# Ballistic current of a single-subband nanotube transistor

An n-type nanotube connects a source to a drain, both made of scandium. Electrons in its lowest conduction subband cross a potential barrier whose height is set by the gate. The goal is the drain current as a function of the two contact electrochemical potentials and the energy of the barrier top, followed by the conductance at low bias.

Each **Predict** prompt is a place to stop and write down your own next step before reading on.

## Premises and conventions

1. **Charge and sign.** The elementary charge is $e>0$, so an electron carries $-e$. The current $I$ is positive when electrons flow on balance from source to drain.
2. **Contacts.** Source and drain are reservoirs at a common temperature $T$, with electrochemical potentials $\mu_S$ and $\mu_D$. The drain-source voltage $V$ satisfies $\mu_S-\mu_D=eV$. Each contact emits electrons with the occupation
$$f_j(E)=\frac{1}{1+\exp[(E-\mu_j)/kT]},\qquad j=S,D,$$
and absorbs every electron that reaches it.
3. **Subband.** One conduction subband carries the current. Two spins and two valleys give it degeneracy 4. At the barrier top its minimum is $E_1$. With $k$ measured from the minimum of each valley, $E(k)=E(-k)$, and $E$ rises steadily with $|k|$ from $E_1$. Its upper edge is taken to infinity.
4. **Transport.** Electrons do not scatter in the tube. The transmission is 1 for $E>E_1$ and 0 for $E<E_1$.

The unit transmission is a premise of the model, not a property deduced from the contact metal.

## Step 1: Which contact fills which states?

Let $k>0$ denote motion from source to drain at the barrier top.

**Predict.** Which Fermi function describes the states with $k>0$, and which describes those with $k<0$?

An electron at the top with $k>0$ came from the source: premise 4 excludes scattering that could have turned a drain electron around, and premise 2 excludes reflection at the source contact. Its state therefore has occupation $f_S$. The same argument with the contacts exchanged gives $f_D$ for $k<0$.

The two directions can have different occupations at the same energy. That difference drives the current.

## Step 2: Count the current from the source

Take a flat section of length $L$ at the barrier top, with periodic boundary conditions for counting states. Neighbouring values of $k$ differ by $2\pi/L$. An electron in one such state has velocity
$$v(k)=\frac{1}{\hbar}\frac{dE}{dk}$$
and density $1/L$, so it contributes $ev/L$ to the magnitude of the current.

**Predict.** What happens to $L$ when you sum over states?

For large $L$ the sum becomes an integral, $\sum_k\to (L/2\pi)\int dk$, and $L$ cancels. With the degeneracy included,
$$I_S=4e\int_0^\infty\frac{dk}{2\pi}\,v(k)\,f_S(E(k)).$$

## Step 3: Change from wavevector to energy

**Predict.** The velocity contains $dE/dk$. What remains of the band shape once you integrate over $E$?

Because $E$ rises steadily with $k>0$, the substitution is one-to-one, and
$$v(k)\,dk=\frac{1}{\hbar}\frac{dE}{dk}\,dk=\frac{dE}{\hbar}.$$
Using $2\pi\hbar=h$,
$$I_S=\frac{4e}{h}\int_{E_1}^{\infty}f_S(E)\,dE.$$

The density of states and the velocity have combined into a constant. Within the premises, the band shape enters the current through $E_1$ alone.

The drain sends a current of magnitude
$$I_D=\frac{4e}{h}\int_{E_1}^{\infty}f_D(E)\,dE$$
the other way. Hence
$$I=I_S-I_D=\frac{4e}{h}\int_{E_1}^{\infty}\left[f_S(E)-f_D(E)\right]dE.$$

## Step 4: Do the Fermi integral

Define
$$x=\frac{E-E_1}{kT},\qquad \eta_j=\frac{\mu_j-E_1}{kT}.$$
In $kT$ the symbol $k$ is Boltzmann's constant. Then $dE=kT\,dx$, the lower limit becomes $x=0$, and
$$\int_{E_1}^{\infty}f_j\,dE=kT\int_0^\infty\frac{dx}{1+e^{x-\eta_j}}.$$

**Predict.** Multiply numerator and denominator by $e^{\eta_j-x}$. Which function has this integrand as its derivative?

The integrand becomes
$$\frac{e^{\eta_j-x}}{1+e^{\eta_j-x}}=-\frac{d}{dx}\ln\left(1+e^{\eta_j-x}\right).$$
At $x\to\infty$ the logarithm vanishes. At $x=0$ it is $\ln(1+e^{\eta_j})$. Therefore
$$\int_{E_1}^{\infty}f_j\,dE=kT\ln\left(1+e^{\eta_j}\right).$$

Subtracting the drain term from the source term gives the result:
$$\boxed{I=\frac{4ekT}{h}\ln\left[\frac{1+\exp[(\mu_S-E_1)/kT]}{1+\exp[(\mu_D-E_1)/kT]}\right]}$$

Two checks follow directly. Equal electrochemical potentials give $I=0$, and exchanging $\mu_S$ and $\mu_D$ at fixed $E_1$ reverses the sign of $I$.

## Step 5: Find the low-bias conductance

Hold $\mu_S$ fixed, so that $\mu_D=\mu_S-eV$. The drain voltage may also shift the barrier, so let $E_1$ be a differentiable function of $V$.

**Predict.** Does the slope $dE_1/dV$ affect the conductance at $V=0$?

Write $\Lambda(\eta)=\ln(1+e^\eta)$, whose derivative is $\Lambda'(\eta)=1/(1+e^{-\eta})$. The chain rule gives
$$\frac{dI}{dV}=\frac{4e}{h}\left[-\Lambda'(\eta_S)\frac{dE_1}{dV}+\Lambda'(\eta_D)\left(e+\frac{dE_1}{dV}\right)\right].$$
At $V=0$, $\eta_S=\eta_D=\eta_0$, and the two terms in $dE_1/dV$ cancel. The barrier shift drops out, leaving
$$G=\left.\frac{dI}{dV}\right|_{V=0}=\frac{4e^2}{h}\,\frac{1}{1+e^{-\eta_0}}.$$

In the on-state the gate pulls the barrier top far below the common electrochemical potential, so $\eta_0\to\infty$ and
$$G\to\frac{4e^2}{h}.$$

## Step 6: Follow the current to high bias

Now assume that the gate holds $\mu_S-E_1$ fixed while $V$ increases.

**Predict.** Which of the two logarithms survives at large positive $V$?

Since $\eta_D=\eta_S-eV/kT$ tends to $-\infty$, the drain logarithm tends to zero. The current approaches
$$I_{\rm sat}=\frac{4ekT}{h}\ln\left(1+e^{\eta_S}\right).$$
This saturation comes from the loss of electrons injected by the drain. The source injection stays constant.

There is also an upper bound. Because $\Lambda'<1$, the mean value theorem gives $\Lambda(\eta_S)-\Lambda(\eta_D)<eV/kT$ for $V>0$, and hence
$$I<\frac{4e^2}{h}V.$$

## Numerical illustration: the scandium-contacted n-type tube

Consider a model tube at 300 K. The barrier top lies an assumed 0.10 eV below $\mu_S$, and this separation is held fixed as the drain voltage changes. The currents below belong to this model.

The thermal energy is $kT=$ 25.9 meV, so $\eta_S=$ 3.87. The current prefactor is
$4ekT/h=$ 4.01 µA.

**Predict.** With this $\eta_S$, will the low-bias conductance lie above or below $4e^2/h$?

It lies below, because $1/(1+e^{-\eta_S})<1$. The limiting conductance is $4e^2/h=$ 155 µS, while the model tube has
$G=$ 152 µS. Their ratio is 0.980.

The boxed formula gives the current at three drain voltages:

| $V$ (V) | $I$ (µA) | $I/V$ (µS) | $I/I_{\rm sat}$ |
|---:|---:|---:|---:|
| 0.01 | 1.51 | 151 | 0.09699 |
| 0.10 | 12.8 | 128 | 0.8218 |
| 0.30 | 15.6 | 51.9 | 0.9999 |

The saturation current is $I_{\rm sat}=$ 15.6 µA. Down the table the current rises while $I/V$ falls, as drain injection is progressively removed. At 0.30 V the model tube carries 15.6 µA.

The current rises with $V$ and then flattens, at a higher level the further the barrier top lies below $\mu_S$. The plot shows the boxed formula at 300 K for $\mu_S-E_1$ held at 0.05, 0.10 and 0.15 eV, together with the upper bound $4e^2V/h$. A deeper barrier top keeps the current close to this bound up to a larger voltage.

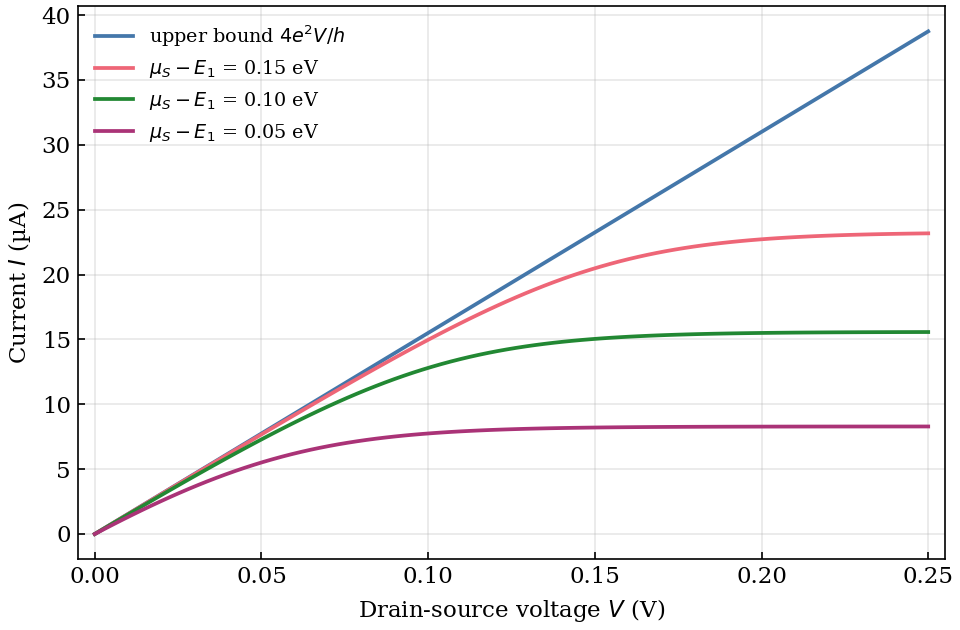

